# The target atom at rest in the backscattering kinematic factor

**Student:** The kinematic factor is derived for a target atom at rest. At 300 K the thermal energy $k_BT$ is 25.9 meV, a fraction 8.6 × 10⁻⁶ of the energy of a 3 keV helium ion. Why should I care that the atom moves?

**Lecturer:** Because the correction goes as the square root of that fraction. Take a single, elastic, nonrelativistic collision, with no outside force acting during the encounter. The ion, of mass $M_1$, arrives with momentum $\mathbf p_0$ and energy $E_0$. It leaves with $\mathbf p_1$ and $E_1$, at the laboratory angle $\theta$ from its incident direction. The atom has mass $M_2>M_1$ and initial momentum $\mathbf P$. It receives the momentum $\mathbf q=\mathbf p_0-\mathbf p_1$, so energy conservation reads

$$E_0-E_1=\frac{|\mathbf P+\mathbf q|^2-P^2}{2M_2}=\frac{q^2}{2M_2}+\frac{\mathbf q\cdot\mathbf P}{M_2}.\tag{1}$$

The assumption of rest enters here: it deletes the last term. The atom's initial kinetic energy has cancelled, and what survives is its momentum multiplied by the momentum transfer.

**Student:** First show me that deleting the term gives the kinematic factor.

**Lecturer:** Multiply (1) by $2M_1M_2$ and use $q^2=p_0^2+p_1^2-2p_0p_1\cos\theta$:

$$F\equiv(M_1+M_2)p_1^2-2M_1p_0p_1\cos\theta-(M_2-M_1)p_0^2=-2M_1\,\mathbf q\cdot\mathbf P.\tag{2}$$

For $\mathbf P=0$ the two roots have a negative product, so one is positive. Write it as $p_1=kp_0$. Then $E_1=KE_0$, with

$$K=k^2=\left(\frac{M_1\cos\theta+S}{M_1+M_2}\right)^2,\qquad S=\sqrt{M_2^2-M_1^2\sin^2\theta}.\tag{3}$$

The atom recoils with the energy $E_R=(1-K)E_0$. At this root $\partial F/\partial p_1=2p_0S$ and $\partial F/\partial M_2=-(1-K)p_0^2$, so implicit differentiation gives $dK/dM_2=k(1-K)/S$.

Count two peaks as resolved when their spacing reaches their full width at half maximum, $\Delta E$. To first order in the mass difference, the resolvable difference is

$$\delta M_2=\frac{\Delta E}{E_0\,|dK/dM_2|}=\frac{S\,\Delta E}{kE_R}.\tag{4}$$

**Student:** Now keep the term. But $\mathbf q$ contains the unknown $p_1$. Isn't that circular?

**Lecturer:** The right side of (2) is already of first order in $\mathbf P$, so there we may use the transfer $\mathbf q_0$ of the collision at rest, whose magnitude is $q_0=\sqrt{2M_2E_R}$. At fixed $\theta$ the left side changes by $2p_0S\,\delta p_1$. With $\delta E_1=kp_0\,\delta p_1/M_1$, the first correction is

$$\delta E_1=-\frac{k}{S}\,\mathbf q_0\cdot\mathbf P.\tag{5}$$

This is a Doppler shift. An atom already moving along $\mathbf q_0$ takes more energy from the ion, and one moving against it takes less.

**Student:** A vibrating atom moves either way equally often. Your correction averages to zero.

**Lecturer:** Its mean vanishes, but its variance remains. Take the probability of scattering into the detector to be independent of $\mathbf P$, and take the atom to belong to a harmonic solid in thermal equilibrium, with isotropic vibrations. Each component of $\mathbf P$ is then Gaussian with zero mean. Write its variance as $M_2k_BT^*$, which defines an effective temperature $T^*$. By (5) the peak is a Gaussian centred on $KE_0$, with standard deviation and full width at half maximum

$$\sigma_E=\frac{M_2}{S}\sqrt{2K(1-K)E_0\,k_BT^*},\qquad W=\sqrt{8\ln2}\;\sigma_E.\tag{6}$$

Thus $\sigma_E/E_0$ is proportional to $\sqrt{k_BT^*/E_0}$. Put $\Delta E=W$ into (4), and the factors $k$ and $S$ cancel:

$$\delta M_D=4M_2\sqrt{\frac{(\ln2)\,k_BT^*}{E_R}}.\tag{7}$$

This is the mass resolution that remains when the instrument contributes no width at all.

**Student:** Then I cool the sample and the width goes away.

**Lecturer:** Zero-point motion prevents that. A quantum oscillator of mass $M_2$ and angular frequency $\omega$ has the momentum variance $M_2(\hbar\omega/2)\coth(\hbar\omega/2k_BT)$. Average this over a Debye spectrum, with weight $3\omega^2/\omega_D^3$ up to $\omega_D=k_B\Theta/\hbar$, where $\Theta$ is the Debye temperature. With $x=\omega/\omega_D$,

$$T^*=\frac{3\Theta}{2}\int_0^1x^3\coth\!\left(\frac{\Theta x}{2T}\right)dx.\tag{8}$$

Since $u\coth u$ rises from 1 as $u$ grows from zero, $T^*$ is at least $T$ and increases with $\Theta$. As $T\to0$ it tends to $3\Theta/8$.

**Student:** How large is the effect for our 3 keV helium on copper and ruthenium?

**Lecturer:** Take $M_1$ = 4.0026 amu, $\theta$ = 145° and $T$ = 300 K. For both copper isotopes I assume that a surface atom has the Debye spectrum of the bulk, with the compiled value $\Theta$ = 343 K (listed by Wikipedia). For ruthenium I assume a model value of 500 K. I also assume a Gaussian instrument response of full width $w$ = 15 eV, independent of the atom's motion, so that $\Delta E=\sqrt{w^2+W^2}$. The widths and resolutions below belong to this model.

| Quantity | $^{63}$Cu | $^{65}$Cu | $^{102}$Ru |
|---|---|---|---|
| $M_2$ (amu) | 62.93 | 64.928 | 101.904 |
| $K$ | 0.7931 | 0.7988 | 0.8668 |
| $KE_0$ (eV) | 2379.4 | 2396.5 | 2600.3 |
| $E_0\,dK/dM_2$ (eV/amu) | 8.79 | 8.31 | 3.65 |
| $T^*$ (K) | 319 | 319 | 340 |
| Doppler width $W$ (eV) | 12.3 | 12.1 | 10.6 |
| Total width $\Delta E$ (eV) | 19.4 | 19.3 | 18.4 |
| $\delta M_2$, atom at rest (amu) | 1.71 | 1.80 | 4.11 |
| $\delta M_D$, motion alone (amu) | 1.40 | 1.46 | 2.91 |
| $\delta M_2$, motion and instrument (amu) | 2.20 | 2.32 | 5.03 |

The motion enlarges the resolvable mass difference by 29% for $^{63}$Cu and by 23% for $^{102}$Ru. Cooling to absolute zero would lower $\delta M_D$ for $^{63}$Cu to 0.886 amu.

**Student:** I distrust a bulk Debye temperature for a surface atom. Suppose its vibrations are softer.

**Lecturer:** Then $T^*$ lies between $T$ and the tabulated value. Lowering $\Theta$ all the way to zero reduces the copper width $W$ by 3.1%, and that bounds the effect of any smaller reduction.

**Student:** You also bind the atom to get $\mathbf P$, then treat it as free in the collision. And you stopped at first order.

**Lecturer:** The free collision remains a premise: the encounter is taken to be short on the time scale of the vibrations. Over an assumed interaction length of 1 Å, the ion spends 0.26 fs. In that time the fastest mode of the copper model advances in phase by 0.012 rad.

As for the expansion, solve (2) without it for $^{63}$Cu, with $\mathbf P$ along $\mathbf q_0$ and of magnitude $\sqrt{M_2k_BT^*}$. The shift is −5.205 eV, against −5.208 eV from (5). The higher orders together contribute 2.8 meV.

**Student:** Does the correction change any conclusion I would draw from a spectrum?

**Lecturer:** Copper and ruthenium stay resolved. The $^{102}$Ru peak lies 204 eV above the $^{65}$Cu peak, which is 10.5 times the largest total width in the table.

For the copper isotopes the verdict changes. Their spacing is $D$ = 17.1 eV. This exceeds $w$, so with the atoms at rest you would call them resolved. It is smaller than either total width, so with the atoms moving they fail the criterion.

For ruthenium, even the lower bound $T^*=T$ gives $\delta M_D$ = 2.73 amu. At this temperature and beam energy, masses 2 amu apart near $^{102}$Ru therefore fail the criterion whatever $\Theta$ and $w$ you choose.

**Student:** And a faster beam makes it worse, since $W$ grows as $\sqrt{E_0}$.

**Lecturer:** The spacing grows faster, in proportion to $E_0$, so (7) falls as $E_0^{-1/2}$. Multiply the beam energy by a factor $s$ and keep $w$ fixed. The copper spacing reaches the total width of the $^{63}$Cu peak when $s^2D^2=w^2+sW^2$, that is, at

$$s=\frac{W^2+\sqrt{W^4+4D^2w^2}}{2D^2}.$$

The model thus needs a beam energy of 3.52 keV to resolve the copper isotopes, where atoms at rest would need 2.64 keV.

The straight line of the copper spacing $D$ crosses first the instrument width $w$ and only later the total width $\Delta E$ of the $^{63}$Cu peak, which the Doppler width $W$ lifts above $w$. The plot follows these quantities against the beam energy for helium at $\theta$ = 145°, $T$ = 300 K and $w$ = 15 eV. Between the two marked energies, atoms at rest would give resolved isotope peaks, while the vibrating atoms of the model fail the criterion.

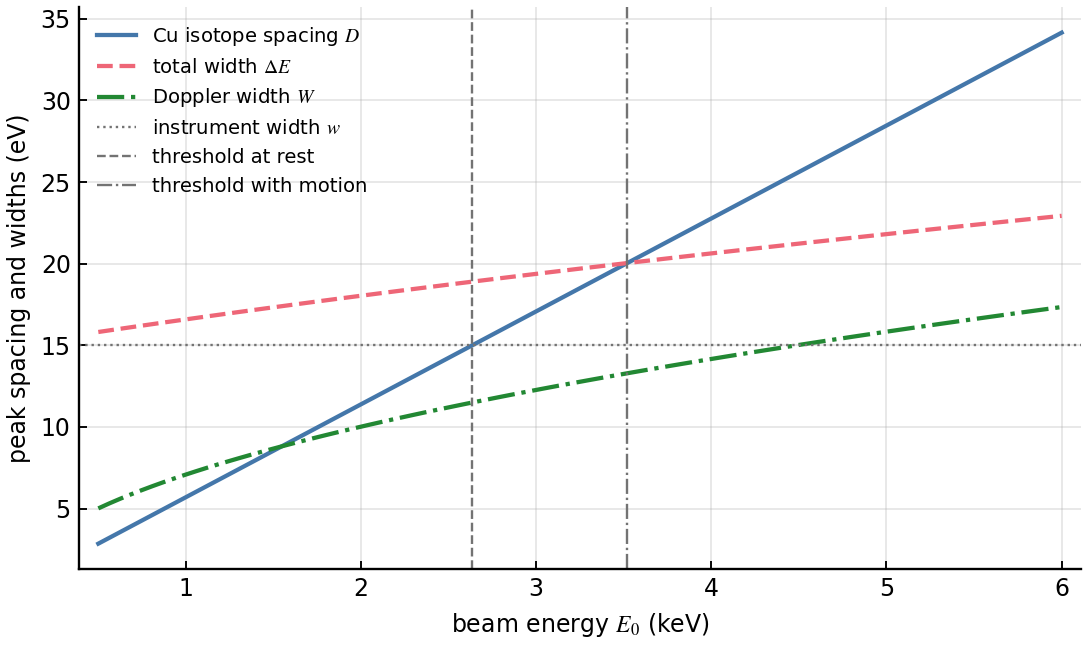

